# Letter on the Fermi level and the solubility of a donor

Dear colleague,

A donor that dissolves as an ion leaves an electron behind, and that electron raises the Fermi level against which the next donor must dissolve. The seven problems below turn this feedback into a formula for the ionized donor solubility and then apply it to a model of lithium donors in germanium.

These conventions hold throughout. $C$ is the concentration of ionized single donors, $n$ and $p$ are those of electrons and holes, and $E_F$ is the Fermi level. $E_i$ is the intrinsic position of the Fermi level and $n_i$ the intrinsic carrier concentration, both taken with Boltzmann statistics. Temperature $T$ is uniform, and the source holds the chemical potential $\mu$ of neutral lithium fixed. Its activity is $a=\exp[(\mu-\mu^\circ)/k_BT]$, with $\mu^\circ$ a reference value at the same temperature.

## Problem 1. What does the source fix?

The crystal offers $N_s$ equivalent donor sites per volume. Donors interact through the common Fermi level alone, and band edges do not move with doping. Find how $C$ depends on $E_F$ at fixed activity.

**Solution.** Let $g$ be the free energy of one ionized donor on a given site, without the entropy of choosing the site. The donors then contribute the free energy per volume

$$f(C)=gC+k_BT\left[C\ln\frac{C}{N_s}+(N_s-C)\ln\left(1-\frac{C}{N_s}\right)\right].$$

Differentiation gives the chemical potential of the ion,

$$\frac{df}{dC}=g+k_BT\ln\frac{C}{N_s-C}.$$

One lithium atom from the source becomes one ion plus one electron at the Fermi level. Equilibrium therefore requires

$$\mu=g+k_BT\ln\frac{C}{N_s-C}+E_F .$$

A uniform electrostatic potential $\phi$ adds $+q\phi$ to $g$ and $-q\phi$ to $E_F$, with $q$ the elementary charge. The sum is unchanged, so energies may be counted from the band edges of the neutral bulk.

For $C\ll N_s$ the condition becomes

$$C=N_s\exp\left(\frac{\mu-g-E_F}{k_BT}\right).$$

Define $C_0$ as the value of this expression at $E_F=E_i$. It is the ionized solubility in a crystal whose Fermi level is held at its intrinsic position. Division gives

$$C=C_0\,e^{-u},\qquad u=\frac{E_F-E_i}{k_BT}.$$

Two consequences are needed later. At fixed temperature $C_0$ is proportional to $a$, so $C_0$ measures the strength of the source. And each rise of $E_F$ by $k_BT$ divides the ionized solubility by $e$.

## Problem 2. Let the donors set the Fermi level

Now release the Fermi level. The carriers are nondegenerate, the crystal is locally neutral, and the donors are the sole charged defects. Find $C$, $n$ and $E_F$ in terms of $C_0$ and $n_i$.

**Solution.** Boltzmann statistics give $n=n_ie^{u}$ and $p=n_ie^{-u}$. With Problem 1 this yields two mass-action laws,

$$np=n_i^2,\qquad nC=n_iC_0 .$$

Neutrality reads $n=p+C$. Multiply it by $n$ and insert both laws:

$$n^2=n_i^2+n_iC_0 .$$

There is one positive root,

$$n=n_i\sqrt{1+\frac{C_0}{n_i}} .$$

The second mass-action law then gives the self-consistent solubility,

$$\boxed{C=\frac{C_0}{\sqrt{1+C_0/n_i}}}$$

and $n=n_ie^u$ gives the shift of the Fermi level,

$$E_F-E_i=\frac{k_BT}{2}\ln\left(1+\frac{C_0}{n_i}\right).$$

Squaring and inverting the boxed result puts it in a form that is easy to remember:

$$\frac{1}{C^2}=\frac{1}{C_0^2}+\frac{1}{C_0n_i}.$$

Both terms on the right are positive. Hence $C$ lies below $C_0$ and also below $\sqrt{C_0n_i}$.

The holes matter in this derivation. If you drop $p$ from the neutrality condition, you get $n=C$ and $C=\sqrt{C_0n_i}$ for every source. For $C_0<n_i$ that value exceeds $C_0$, which contradicts the bound just found.

## Problem 3. How does the crystal answer a stronger source?

Write $x=C_0/n_i$. Find the weak-source and strong-source forms of $C$, and the percentage change of $C$ per small percentage change of activity.

**Solution.** In units of $n_i$ the solubility is $C/n_i=x/\sqrt{1+x}$. Expansion for small $x$ gives

$$C= C_0\left(1-\frac{x}{2}+\dots\right).$$

The first correction is the first trace of self-limitation. For large $x$, take out the factor $\sqrt{x}$ and expand in $1/x$:

$$C=\sqrt{C_0n_i}\left(1-\frac{1}{2x}+\dots\right).$$

So $C$ tends to $\sqrt{C_0n_i}$ when $C_0\gg n_i$. The crossover between the two forms is set by $n_i$: at $C_0=n_i$ the solubility is $C_0/\sqrt2$.

The full solubility is compared here with its weak-source form $C_0$ and its strong-source form $\sqrt{C_0n_i}$, all in units of $n_i$ and plotted against $x$. The two limiting lines cross at $x=1$. The full curve stays below both, leaving the first line as the source grows stronger and approaching the second.

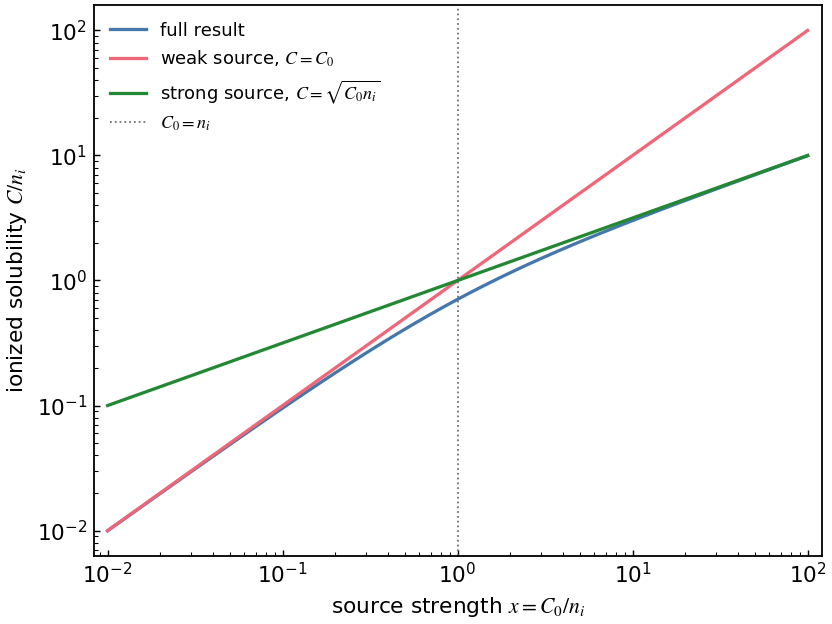

Since $C_0\propto a$, the relative response is

$$s=\frac{d\ln C}{d\ln a}=1-\frac{x}{2(1+x)}=\frac12+\frac{1}{2(1+x)} .$$

It falls steadily from 1 for a weak source towards $1/2$ for a strong one. The limit $1/2$ has a plain origin: each dissolved atom supplies two particles, an ion and an electron, and with $n\approx C$ their product $nC\approx C^2$ is proportional to the activity.

## Problem 4. Read the source strength from a measured concentration

You measure the ionized donor concentration $C$ in a crystal equilibrated with a source, and you know $n_i$ at the equilibration temperature. Find $C_0$.

**Solution.** Start from neutrality with $p=n_i^2/n$. It gives $n^2-Cn-n_i^2=0$, whose positive root is

$$n=\frac{C}{2}+\sqrt{\frac{C^2}{4}+n_i^2}.$$

The mass-action law $C_0=nC/n_i$ then yields

$$C_0=\frac{C^2}{2n_i}+C\sqrt{1+\frac{C^2}{4n_i^2}} .$$

For $C\ll n_i$ this reduces to $C_0=C$, and for $C\gg n_i$ to $C_0=C^2/n_i$. At one temperature, the ratio of two values of $C_0$ is the ratio of the two activities. The ratio of the two measured concentrations is a different number, because the response $s$ is below 1 at any finite source strength.

## Problem 5. What happens to neutral lithium?

Let lithium also dissolve as isolated neutral atoms, with concentration $N_0\ll N_s$ and free energy $g_0$ per atom on a given site. Find the active fraction of these two species together. Then do the same for the lithium added by a small increase of activity.

**Solution.** A neutral atom exchanges no electron with the bands, so its equilibrium condition does not contain $E_F$:

$$\mu=g_0+k_BT\ln\frac{N_0}{N_s}.$$

Comparison with Problem 1 gives

$$N_0=\beta C_0,\qquad \beta=\exp\left(\frac{g+E_i-g_0}{k_BT}\right).$$

The number $\beta$ depends on temperature but not on activity. Neutral atoms carry no charge and leave the result of Problem 2 intact. The active fraction is therefore

$$A=\frac{C}{C+N_0}=\frac{1}{1+\beta\sqrt{1+x}} .$$

It falls as the source grows stronger. The Fermi level holds back the ions and leaves the neutral atoms free to follow the activity.

For a small increase of activity, differentiate both concentrations with respect to $C_0$:

$$\frac{dC}{dC_0}=\frac{2+x}{2(1+x)^{3/2}},\qquad \frac{dN_0}{dC_0}=\beta .$$

The active share of the added lithium is

$$A_{\rm add}=\frac{dC/dC_0}{dC/dC_0+\beta}.$$

Because $dC/dC_0=s\,C/C_0$ with $s<1$, this share is below $A$. The last atoms to enter are less active than the average.

The same reasoning covers clustering. A dilute neutral cluster of $m$ lithium atoms satisfies $m\mu=g_m+k_BT\ln(N_m/N_s)$, where $g_m$ is the free energy of the cluster and includes its possible orientations. Its concentration $N_m$ is thus proportional to $a^m$. The ratio $N_m/C$ has the relative response $m-s$, which is positive for every $m\ge1$. A stronger source therefore shifts lithium from ions to neutral clusters of every size that the crystal allows.

## Problem 6. What does the exclusion principle change?

Keep the holes nondegenerate, but give the electrons Fermi–Dirac statistics in a parabolic band with effective density of states $N_c$. Find the first correction to $C$.

**Solution.** Let $z=\exp[(E_F-E_c)/k_BT]$, with $E_c$ the conduction band edge. The electron concentration is $n=N_cF(z)$, where

$$F(z)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{e^t/z+1}=z-\frac{z^2}{2^{3/2}}+\dots$$

The series follows for $z<1$ by expanding the integrand in powers of $ze^{-t}$.

The intrinsic position $E_i$ corresponds to $z_i=n_i/N_c$. Problem 1 made no use of electron statistics, so $C=C_0z_i/z$ still holds, and the nondegenerate holes obey $p=n_iz_i/z$. Neutrality becomes

$$zF(z)=z_i^2(1+x)=z_0^2,\qquad z_0=\frac{n_i}{N_c}\sqrt{1+x}.$$

Here $z_0$ is the electron concentration of Problem 2 divided by $N_c$. Insert the series and set $z=z_0+\delta$. To lowest order $2z_0\delta=z_0^3/2^{3/2}$, so $\delta=z_0^2/2^{5/2}$. The solubility is then

$$C=\frac{C_0}{\sqrt{1+x}}\left(1-\frac{z_0}{2^{5/2}}+\dots\right).$$

The sign can be seen without the series. The integrand of $F$ is smaller than $z\sqrt t\,e^{-t}$, so $F(z)<z$ and hence $z>z_0$. Degenerate electrons need a higher Fermi level for the same concentration, and this lowers the donor solubility further.

## Problem 7. Lithium donors in germanium at 400 °C

Take a model of this system with the following assumed parameters at 400 °C:

- intrinsic carrier concentration $n_i$ = 4 × 10¹⁷ cm$^{-3}$
- ionized solubility at the intrinsic Fermi level $C_0$ = 10¹⁹ cm$^{-3}$
- effective density of states $N_c$ = 3 × 10¹⁹ cm$^{-3}$
- neutral ratio $\beta$ = 0.01

The numbers that follow belong to this model.

(a) Find the self-consistent solubility and the Fermi level. (b) Vary the activity of the source. (c) A second source at the same temperature gives a made-up reading of 10¹⁸ cm$^{-3}$ ionized donors. Find its activity relative to the first. (d) Find the active fractions. (e) Check the nondegenerate premise.

**Solution (a).** The source strength is $x=C_0/n_i$ = 25. Problem 2 gives

$$C=\frac{C_0}{\sqrt{1+x}},$$

which is 1.96 × 10¹⁸ cm$^{-3}$, or 19.6 percent of $C_0$. The electron concentration is 2.04 × 10¹⁸ cm$^{-3}$ and the hole concentration 7.84 × 10¹⁶ cm$^{-3}$. Their difference equals $C$, as neutrality demands.

The Fermi level stands 94.5 meV above its intrinsic position. That shift, divided by $k_BT$ = 58.0 meV, is the exponent by which the solubility has been reduced.

The strong-source form $\sqrt{C_0n_i}$ gives 2.00 × 10¹⁸ cm$^{-3}$. The self-consistent value lies 1.94 percent below it.

**Solution (b).** Since $C_0$ is proportional to activity, weaker sources follow by scaling $C_0$:

| Relative activity | $C_0$ (cm$^{-3}$) | $C$ (cm$^{-3}$) | $C/C_0$ | Response $s$ |
|---|---|---|---|---|
| 1/100 | 1.00 × 10¹⁷ | 8.94 × 10¹⁶ | 0.894 | 0.900 |
| 1/10 | 1.00 × 10¹⁸ | 5.35 × 10¹⁷ | 0.535 | 0.643 |
| 1 | 1.00 × 10¹⁹ | 1.96 × 10¹⁸ | 0.196 | 0.519 |

Across the table the activity rises by two powers of ten, while the solubility rises by a factor of 21.9. Doubling the activity of the original source would multiply $C$ by 1.43.

**Solution (c).** Problem 4 converts the reading into a source strength of 2.85 × 10¹⁸ cm$^{-3}$. The second source therefore has 0.285 times the activity of the first. Taking the concentrations as proportional to activity would have given 0.510, which is too large.

**Solution (d).** The neutral concentration is $\beta C_0$ = 1.00 × 10¹⁷ cm$^{-3}$. With isolated neutral atoms as the sole inactive species, the active fraction is $A$ = 0.951. For lithium added by a small increase of activity it is $A_{\rm add}$ = 0.911.

**Solution (e).** The ratio $z_0=n/N_c$ is 0.0680, below one tenth. Solving the neutrality condition of Problem 6 with the full function $F$ gives $C$ = 1.94 × 10¹⁸ cm$^{-3}$. This is 1.2 percent below the nondegenerate value, and the first correction $z_0/2^{5/2}$ predicts 1.2 percent. In this model the self-limitation is thus the work of the mass-action law, and degeneracy adds a small reduction to it.